Dear colleague,

The formula for the flow that levels GaAs on a rotating satellite, to quadratic order in the distance from its centre, contains one diffusivity. Used to level AlGaAs to the same order, it assumes that the two group-III precursors diffuse equally fast. Below I locate that assumption, drop it, and work out what it costs when the flow is tuned to trimethylgallium.

## Where the single diffusivity enters

Hydrogen flows radially outward between a hot lower plate and a ceiling, a gap $h$ apart. $Q$ is the total volume flow at the temperature and pressure of the gap, both taken as uniform. The premises are:

- The velocity profile is parabolic, undisturbed by the rotation.
- The precursors are dilute, diffuse independently and do not react in the gas.
- Diffusion along the radius is left out.
- Each precursor is consumed as it reaches the lower plate, and the ceiling takes up nothing.

With $\eta=z/h$ measured from the lower plate, precursor $i$ obeys

$$\frac{Q}{2\pi r h}\,6\eta(1-\eta)\,\frac{\partial c_i}{\partial r}=\frac{D_i}{h^2}\frac{\partial^2 c_i}{\partial \eta^2}.$$

The trial form $c_i\propto e^{-a_i r^2}Y(\eta)$ removes $r$ and leaves

$$Y''+6\Lambda\,\eta(1-\eta)\,Y=0,\qquad Y(0)=0,\quad Y'(1)=0,\qquad a_i=\frac{\pi\Lambda D_i}{Qh}.$$

The smallest eigenvalue is $\Lambda$ = 2.43. I take the concentration profile as developed, meaning that this slowest mode alone is left when the gas reaches the satellite. The growth rate follows the flux to the plate, so it varies as $e^{-a_i r^2}$.

A point at distance $s$ from the centre of a satellite at radius $R_0$ has $r^2=R_0^2+s^2+2R_0s\cos\varphi$. Averaged over one turn, its growth rate relative to the satellite centre is

$$g_i(s)=e^{-a_i s^2}I_0(2a_iR_0s)=1+\alpha_i(\alpha_i-1)\frac{s^2}{R_0^2}+\dots,\qquad \alpha_i=a_iR_0^2,$$

where $I_0$ is the modified Bessel function. The quadratic term vanishes at $\alpha_i=1$. For gallium this gives

$$Q_0=\frac{\pi\Lambda D_{\rm Ga}R_0^2}{h}.$$

This is the step at which the assumption enters. The condition $\alpha_i=1$ belongs to one species, and $Q_0$ levels the alloy if $D_{\rm Al}=D_{\rm Ga}$.

## Dropping it

Let $D_{\rm Al}=(1+\delta)D_{\rm Ga}$. The eigenvalue $\Lambda$ depends on the profile and the boundary conditions, which the two precursors share. Hence $\alpha_{\rm Al}=(1+\delta)\alpha_{\rm Ga}$ at every flow. At $Q_0$ gallium is level to quadratic order, while aluminium has

$$g_{\rm Al}=1+\delta(1+\delta)\frac{s^2}{R_0^2}+\dots$$

Let $x_0$ be the aluminium fraction at the satellite centre, averaged over a turn, and let each group-III atom add the same volume to the film. The relative thickness is then $(1-x_0)g_{\rm Ga}+x_0g_{\rm Al}$, and the local aluminium fraction is $x_0g_{\rm Al}$ divided by that sum. To first order in $\delta$, the quadratic errors at $Q_0$ are

$$\frac{\Delta t}{t}=x_0\,\delta\,\frac{s^2}{R_0^2},\qquad \Delta x=x_0(1-x_0)\,\delta\,\frac{s^2}{R_0^2}.$$

If aluminium diffuses faster, the rim is thicker to this order and richer in aluminium.

**Thickness can be levelled again to quadratic order.** Setting the quadratic term of the sum to zero gives the flow

$$Q_t=Q_0\,\frac{1-x_0+x_0(1+\delta)^2}{1-x_0+x_0(1+\delta)}=Q_0\left(1+x_0\delta+\dots\right).$$

The first correction to the tuning rule is therefore the factor $1+x_0\delta$.

**Composition has a different null.** At a general flow, with $\alpha=\alpha_{\rm Ga}=Q_0/Q$, the quadratic term of $\Delta x$ is

$$x_0(1-x_0)\,\alpha\,\delta\,\bigl[(2+\delta)\alpha-1\bigr]\frac{s^2}{R_0^2}.$$

For $\delta\neq0$ it vanishes at

$$Q_x=(2+\delta)\,Q_0.$$

So even a slight difference in diffusivity puts the flow that nulls the quadratic composition error near twice the flow that nulls the quadratic thickness error. At $Q_x$ both species share the same quadratic coefficient, $-(1+\delta)/(2+\delta)^2$, which tends to $-1/4$ for small $\delta$. The film there is thinner at the rim by that amount times $s^2/R_0^2$.

No single flow nulls both errors when $\delta\neq0$ and $0<x_0<1$. That would require $\alpha=1$ and $(1+\delta)\alpha=1$ together.

## How large it is

Take a model reactor with $R_0$ = 15 cm, a gap of 2 cm, a satellite radius of 5 cm and $x_0$ = 0.3. The trimethylgallium diffusivity in the hydrogen is an assumed 20 cm²/s at gap conditions, and the diffusivity excess of the aluminium precursor is an assumed $\delta$ = 0.1. The numbers below are thus the model's.

The gallium-tuned flow is $Q_0$ = 1.72 × 10⁴ cm³/s. Levelling the alloy's thickness to quadratic order calls for $Q_t/Q_0$ = 1.032, against 1.030 from the first-order factor. Levelling its composition calls for $Q_x/Q_0$ = 2.10.

The table gives rim minus centre. Thickness is in percent of the centre value, and aluminium fraction is in percentage points. "Full" means that the Bessel-function expression is used without expansion.

| Flow | Thickness, quadratic | Thickness, full | Al fraction, quadratic | Al fraction, full |
|---|---|---|---|---|
| $Q_0$ | 0.367 | 0.0340 | 0.257 | 0.229 |
| $Q_t$ | 0 | −0.294 | 0.234 | 0.210 |
| $Q_x$ | −2.77 | −2.75 | 0 | −0.00152 |

The first row needs care. The next term of $g_i$ is

$$\left(\frac{\alpha_i^2}{2}-\alpha_i^3+\frac{\alpha_i^4}{4}\right)\frac{s^4}{R_0^4},$$

which is $-s^4/(4R_0^4)$ for gallium at $Q_0$. For the alloy at the rim, the quartic terms add up to −0.349 %, opposite in sign to the quadratic error. The two largely cancel there, so a thickness reading at centre and rim alone would hide the misfit in this model.

The aluminium fraction does not hide it. Moving from $Q_0$ to $Q_t$ leaves most of its error in place, and moving to $Q_x$ removes most of it at the price of the thickness error in the last row.

The thickness curve crosses zero at $Q_t$, just above $Q_0$, whereas the composition curve does so only at $Q_x$, near twice that flow. Plotted against $Q/Q_0$ are the quadratic terms of the two errors at the rim, with $R_0$ = 15 cm, a satellite radius of 5 cm, $x_0$ = 0.3 and $\delta$ = 0.1 held fixed. The error in aluminium fraction is drawn enlarged tenfold.

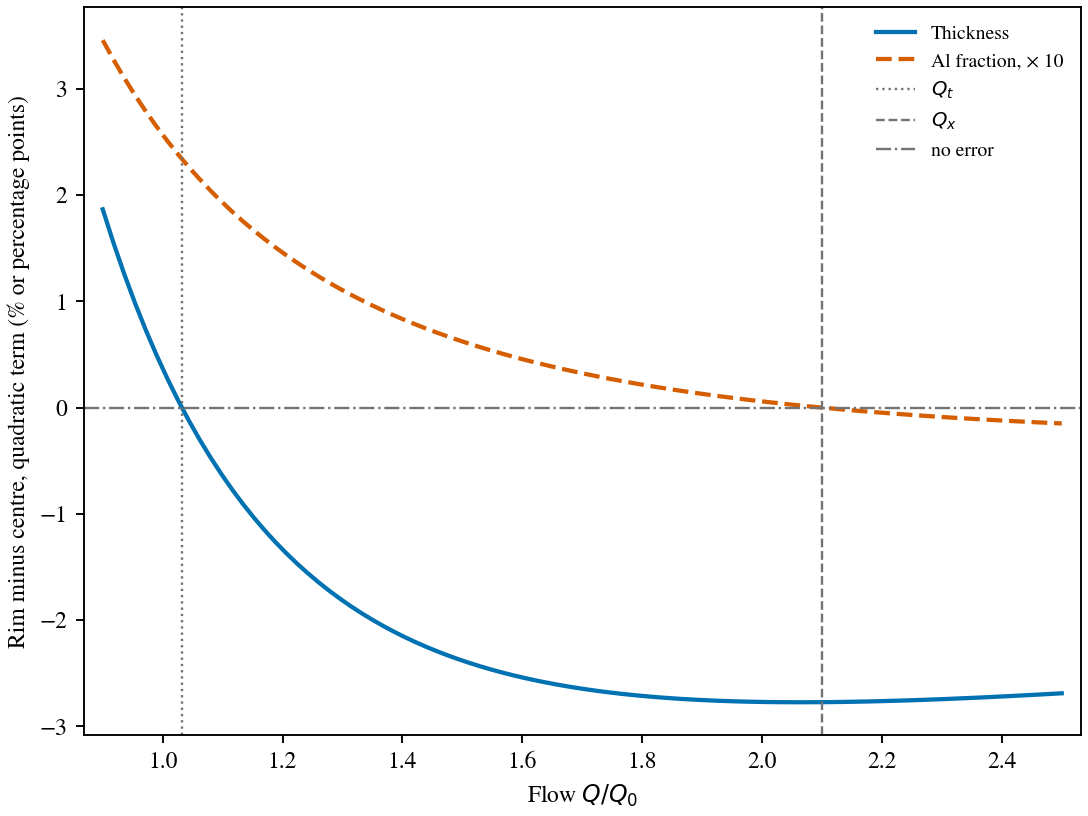

This suggests a measurement. Run at $Q_0$, compare the aluminium fraction at the rim, $s=R_s$, with that at the centre, and invert the first-order result:

$$\delta\approx\frac{\Delta x}{x_0(1-x_0)}\,\frac{R_0^2}{R_s^2}.$$

Applied to the full $\Delta x$ of the model, this returns 0.0983, where 0.1 was put in. Under the premises listed above, the composition map thus tells you how far the two diffusivities differ, and $1+x_0\delta$ then tells you, to first order in $\delta$, how far to move the flow to null the quadratic thickness error.